# Geometric magnetoresistance mobility and its scattering factor

A magnetic field normal to a wide, short transistor channel raises the channel resistance, and the rise yields a mobility $\mu_M$. The eight problems below derive its relation to the drift mobility $\mu$ and apply it to an inversion layer. At each **Predict** line, cover what follows and commit to an answer.

**Conventions.** The channel lies in the $xy$ plane, with length $L$ along $x$ from source to drain and width $W$ along $y$. The field is $\mathbf B=B\hat z$. An electron has charge $-e$ with $e>0$. The electrons occupy one parabolic subband with isotropic mass $m$, and $\varepsilon=mv^2/2$ is the energy above its edge. The electric field $\mathbf E$ is weak, so the response is linear in it. Scattering is described by a relaxation time $\tau(\varepsilon)$, positive and continuous for $\varepsilon>0$. Landau quantisation is left out of the model. The equilibrium occupation is the Fermi function $f_0(\varepsilon)$, with $f_0'=df_0/d\varepsilon$, and $\omega=eB/m$.

## Problem 1. One energy at a time

Find the first-order change $f_1$ of the occupation in crossed fields $\mathbf E=(E_x,E_y)$ and $\mathbf B$.

**Predict.** The magnetic force turns the velocity without changing its magnitude. Which form of $f_1$ suits a response that is linear in $\mathbf E$?

**Solution.** Try $f_1=(-f_0')\,\mathbf a\cdot\mathbf v$, where $\mathbf a$ depends on energy alone. The steady Boltzmann equation, to first order in $\mathbf E$, is

$$e\,\mathbf E\cdot\mathbf v\,(-f_0')-\frac em(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf v}f_1=-\frac{f_1}{\tau}.$$

The gradient of any function of energy is parallel to $\mathbf v$, so its product with $\mathbf v\times\mathbf B$ vanishes. What remains of the magnetic term contains $(\mathbf v\times\mathbf B)\cdot\mathbf a=\mathbf v\cdot(\mathbf B\times\mathbf a)$. Since the equation must hold for every direction of $\mathbf v$,

$$a_x+\omega\tau\,a_y=-e\tau E_x,\qquad a_y-\omega\tau\,a_x=-e\tau E_y.$$

Solving the pair gives

$$a_x=-e\tau\,\frac{E_x-\omega\tau E_y}{1+\omega^2\tau^2},\qquad a_y=-e\tau\,\frac{E_y+\omega\tau E_x}{1+\omega^2\tau^2}.$$

## Problem 2. The transport average

Sum over energies to obtain the sheet current density $\mathbf J$, in amperes per metre of width.

**Predict.** The density of states of a two-dimensional parabolic subband is constant. Which power of $\varepsilon$ will then multiply $-f_0'$ in the average?

**Solution.** Let $D$ be the number of states per area and energy. With spin and $g_v$ equivalent valleys, $D=g_v m/(\pi\hbar^2)$. Averaging over directions in the plane gives $\overline{v_iv_j}=\delta_{ij}v^2/2=\delta_{ij}\,\varepsilon/m$. Therefore

$$\mathbf J=-e\int_0^\infty D\,\frac{\varepsilon}{m}\,\mathbf a(\varepsilon)\,(-f_0')\,d\varepsilon .$$

The sheet density is $n_s=\int_0^\infty D f_0\,d\varepsilon$. Integration by parts turns it into $n_s=\int_0^\infty D\,\varepsilon(-f_0')\,d\varepsilon$, because $\varepsilon f_0$ vanishes at both limits. This suggests the normalised average

$$\langle X\rangle=\frac{\int_0^\infty X(\varepsilon)\,\varepsilon\,(-f_0')\,d\varepsilon}{\int_0^\infty \varepsilon\,(-f_0')\,d\varepsilon},$$

so the weight carries the first power of energy. The current becomes $\mathbf J=-(en_s/m)\langle\mathbf a\rangle$, with the $x$ component

$$J_x=\frac{n_se^2}{m}\left[\left\langle\frac{\tau}{1+\omega^2\tau^2}\right\rangle E_x-\left\langle\frac{\omega\tau^2}{1+\omega^2\tau^2}\right\rangle E_y\right].$$

At $B=0$ this is $J_x=en_s\mu E_x$, which defines the drift mobility $\mu=e\langle\tau\rangle/m$.

## Problem 3. Shorting the Hall field

The source and drain are perfect conductors along the whole width. Find $R(B)/R(0)$ in the limit $W/L\to\infty$, for a uniform channel without contact resistance.

**Predict.** What is $E_y$ between the contacts?

**Solution.** In this limit the fields do not depend on $y$. A steady electric field has no curl, so $\partial E_y/\partial x=\partial E_x/\partial y=0$. Each contact is an equipotential, which sets $E_y=0$ at $x=0$ and $x=L$. Hence $E_y=0$ throughout the channel: the contacts short the Hall field.

Current conservation makes $J_x$ independent of $x$, so $E_x$ is uniform too and its magnitude is the applied voltage divided by $L$. The resistance is

$$R(B)=\frac{L}{W}\,\frac{m}{n_se^2}\left\langle\frac{\tau}{1+\omega^2\tau^2}\right\rangle^{-1},$$

and the ratio is

$$\frac{R(B)}{R(0)}=\frac{\langle\tau\rangle}{\left\langle\tau/(1+\omega^2\tau^2)\right\rangle}.$$

**Predict.** Suppose $\tau$ is constant and the channel is instead long and narrow, so that $J_y=0$. Does its resistance still rise?

With constant $\tau$, the condition $J_y=0$ requires $E_y=-\omega\tau E_x$. Insert this into $J_x$: the numerator $E_x-\omega\tau E_y$ becomes $(1+\omega^2\tau^2)E_x$ and cancels the denominator. The resistance does not change. For constant $\tau$, the rise in the short channel thus comes from the geometry, which gives the effect its name.

## Problem 4. The low-field law

Expand the ratio to second order in $B$ and identify $\mu_M$. Assume that $\langle\tau^5\rangle$ is finite.

**Predict.** Which moment of $\tau$ accompanies $B^2$: the second or the third?

**Solution.** Start from the identity

$$\frac{\tau}{1+\omega^2\tau^2}=\tau-\omega^2\tau^3+\frac{\omega^4\tau^5}{1+\omega^2\tau^2}.$$

The average of the last term lies between zero and $\omega^4\langle\tau^5\rangle$, so it is of order $B^4$. Taking the reciprocal,

$$\frac{R(B)}{R(0)}=1+\omega^2\frac{\langle\tau^3\rangle}{\langle\tau\rangle}+O(B^4).$$

The magnetoresistance mobility is defined by $R(B)/R(0)=1+(\mu_MB)^2+O(B^4)$. Comparison gives $\mu_M^2=(e/m)^2\langle\tau^3\rangle/\langle\tau\rangle$. Division by $\mu^2=(e/m)^2\langle\tau\rangle^2$ yields the scattering factor

$$\boxed{\;\xi\equiv\frac{\mu_M}{\mu}=\sqrt{\frac{\langle\tau^3\rangle}{\langle\tau\rangle^3}}\;}$$

The third moment enters because one factor $\tau$ comes from acceleration by the electric field and two come from the magnetic deflection.

## Problem 5. Two bounds

Show that $\xi\ge1$. Then decide on which side of the parabola $1+(\mu_MB)^2$ the full ratio $R(B)/R(0)$ lies.

**Predict.** Which function $\tau(\varepsilon)$ should give equality in both cases?

**Solution.** Write $\tau_0=\langle\tau\rangle$. For positive $\tau$,

$$\tau^3-3\tau_0^2\tau+2\tau_0^3=(\tau-\tau_0)^2(\tau+2\tau_0)\ge0 .$$

The average of the left side is $\langle\tau^3\rangle-\tau_0^3$. Hence $\langle\tau^3\rangle\ge\langle\tau\rangle^3$ and $\xi\ge1$. The weight $\varepsilon(-f_0')$ is positive at every $\varepsilon>0$ for nonzero temperature, so equality requires $\tau=\tau_0$ at all energies.

For the second part, introduce another average, $\langle X\rangle_\tau=\langle\tau X\rangle/\langle\tau\rangle$, and set $y=\omega^2\tau^2$. Then

$$\frac{R(0)}{R(B)}=\left\langle\frac1{1+y}\right\rangle_\tau\ge\frac1{1+\langle y\rangle_\tau},$$

by Jensen's inequality, since $1/(1+y)$ is convex for $y\ge0$. Moreover $\langle y\rangle_\tau=\omega^2\langle\tau^3\rangle/\langle\tau\rangle=(\mu_MB)^2$. Inverting both sides gives

$$\frac{R(B)}{R(0)}\le1+(\mu_MB)^2 .$$

The convexity is strict, so at $B\ne0$ equality again requires constant $\tau$. In that case the parabola holds at every field within the model, and a plot of $R(B)/R(0)$ against $B^2$ is a straight line.

## Problem 6. Factors for power laws

Take $\tau\propto\varepsilon^s$ with $s\ge0$. Evaluate $\xi$ for a Fermi level $\eta k_BT$ above the subband edge, where $\eta$ may be negative.

**Predict.** Will a larger $\eta$ bring the factor for $s=1$ closer to 1 or take it further away?

**Solution.** Let $z=\varepsilon/k_BT$ and define the Fermi integrals

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{z^j\,dz}{1+e^{z-\eta}} .$$

Integration by parts gives

$$\int_0^\infty z^{1+s}\left(-\frac{df_0}{dz}\right)dz=(1+s)\int_0^\infty z^sf_0\,dz=\Gamma(2+s)F_s(\eta).$$

The normalising integral is the case $s=0$, namely $F_0(\eta)=\ln(1+e^\eta)$. Thus $\langle z^s\rangle=\Gamma(2+s)F_s/F_0$. The prefactor of $\tau$ cancels in $\xi$, leaving

$$\xi^2=\frac{\Gamma(2+3s)}{\Gamma(2+s)^3}\,\frac{F_{3s}(\eta)\,F_0(\eta)^2}{F_s(\eta)^3}.$$

For $\eta\to-\infty$ each $F_j$ tends to $e^\eta$, so the second fraction tends to 1. This is the nondegenerate limit.

| $s$ | $\xi$, nondegenerate limit | $\xi$ at $\eta=$ 2 |
|---|---|---|
| 0 | 1 | 1 |
| 1/2 | 1.189 | 1.088 |
| 1 | 1.732 | 1.337 |

For $s=1$ the nondegenerate value is $\sqrt{24/8}=\sqrt3$. At the larger $\eta$ in the table, the factors for $s=1/2$ and $s=1$ are closer to 1. For $s=0$ the Fermi integrals cancel, so $\xi=1$ at every $\eta$ and every nonzero temperature.

Both the $s=1$ and the $s=1/2$ curve fall toward 1 as $\eta$ increases. The plot shows $\xi$ against $\eta$ for $\tau\propto\varepsilon^s$, with $s$ held fixed along each curve. On the left the curves level off at their nondegenerate values, while the line for $s=0$ stays at 1 throughout.

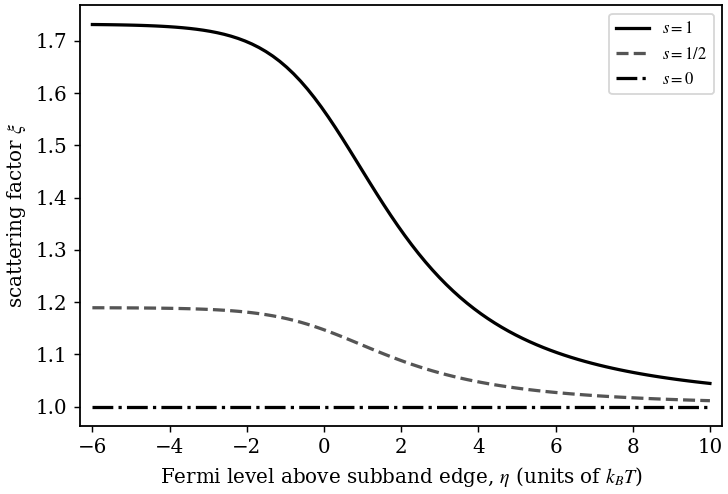

## Problem 7. When phonons make $\tau$ constant

Show that acoustic phonon scattering gives $s=0$ under these premises:

- Collisions are elastic and stay within one valley of the subband.
- The squared coupling to a mode of wavevector $q$ is proportional to $q^2/\omega_q$, with $\omega_q=v_sq$ and constant $v_s$.
- The phonon factors for absorption and emission are both set to $k_BT/\hbar\omega_q$.

**Predict.** The coupling contributes $q^2/\omega_q$ and the phonon number contributes $1/\omega_q$. What dependence on $q$ is left?

**Solution.** The product is proportional to $q^2/\omega_q^2=1/v_s^2$, so none is left. Confinement adds a form factor that depends on the wavevector component normal to the layer. Summing over that component produces a constant. The total squared matrix element between two in-plane states is therefore $C/A$, where $A$ is the layer area and $C$ depends on temperature but not on the electron wavevectors.

Fermi's golden rule, with the weight $1-\cos\theta$ for loss of momentum through the scattering angle $\theta$, gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,C\int\frac{d^2k'}{(2\pi)^2}\,(1-\cos\theta)\,\delta(\varepsilon-\varepsilon').$$

The angular average of $1-\cos\theta$ is 1. The remaining integral is the density of final states for one spin and one valley, $m/(2\pi\hbar^2)$. Hence

$$\frac1\tau=\frac{mC}{\hbar^3},$$

which does not contain $\varepsilon$. The constant density of states in two dimensions has removed the last possible energy dependence.

## Problem 8. A silicon inversion layer at 300 K

Consider a model silicon inversion layer whose scattering obeys Problem 7. Its channel has $L=$ 500 nm and $W=$ 50000 nm, and is treated in the limit of Problem 3. The following readings are made up for the exercise and refer to the channel alone, with contact resistance already subtracted.

| $B$ (T) | $R$ (Ω) |
|---|---|
| 0 | 31.2 |
| 5 | 32.45 |
| 10 | 36.2 |

Find $\mu_M$, $\mu$, $n_s$ and $\tau$. For the steps that need band parameters, use the assumed values $m=$ 0.2 $m_e$ and $g_v=$ 2.

**Predict.** Which of the four quantities require the assumed mass?

**Solution.** *Step 1: the magnetoresistance mobility.* Problem 5 permits the parabola at both fields because $\tau$ is constant:

$$\mu_M=\frac1B\sqrt{\frac{R(B)}{R(0)}-1}.$$

The reading at 5 T gives 400 cm²/(V s), and the reading at 10 T gives 400 cm²/(V s). Their agreement is consistent with the straight line in $B^2$ that constant $\tau$ demands.

*Step 2: the drift mobility.* Energy-independent scattering has $\langle\tau^3\rangle=\langle\tau\rangle^3$, so $\xi=1$ and

$$\mu=\mu_M .$$

Thus $\mu=$ 400 cm²/(V s), with no correction. Neither the mass nor the sheet density was needed.

*Step 3: the sheet density.* The resistance at zero field now fixes

$$n_s=\frac{L}{W\,e\,\mu\,R(0)},$$

which is 5.00 × 10¹² cm⁻². This step is also free of the mass.

*Step 4: the relaxation time.* Here the assumed mass enters: $\tau=m\mu/e=$ 4.55 × 10⁻¹⁴ s. Of the four requested quantities, $\tau$ alone required it.

**Predict.** What resistance should the same channel show at 7 T?

From $R(B)=R(0)[1+(\mu B)^2]$ the model gives 33.65 Ω.

*Step 5: what the scattering premise is worth.* Inverting $n_s=Dk_BT\ln(1+e^\eta)$ gives

$$\eta=\ln\!\left(e^{n_s/(Dk_BT)}-1\right),$$

which is 0.779 with the assumed band parameters. At this $\eta$, a model with $\tau\propto\varepsilon$ would have $\xi=$ 1.48. Reading $\mu_M$ as $\mu$ in that model would overstate the drift mobility by this factor. With the energy-independent phonon scattering of the present layer the factor is 1, whatever the value of $\eta$, and the magnetoresistance mobility is the drift mobility.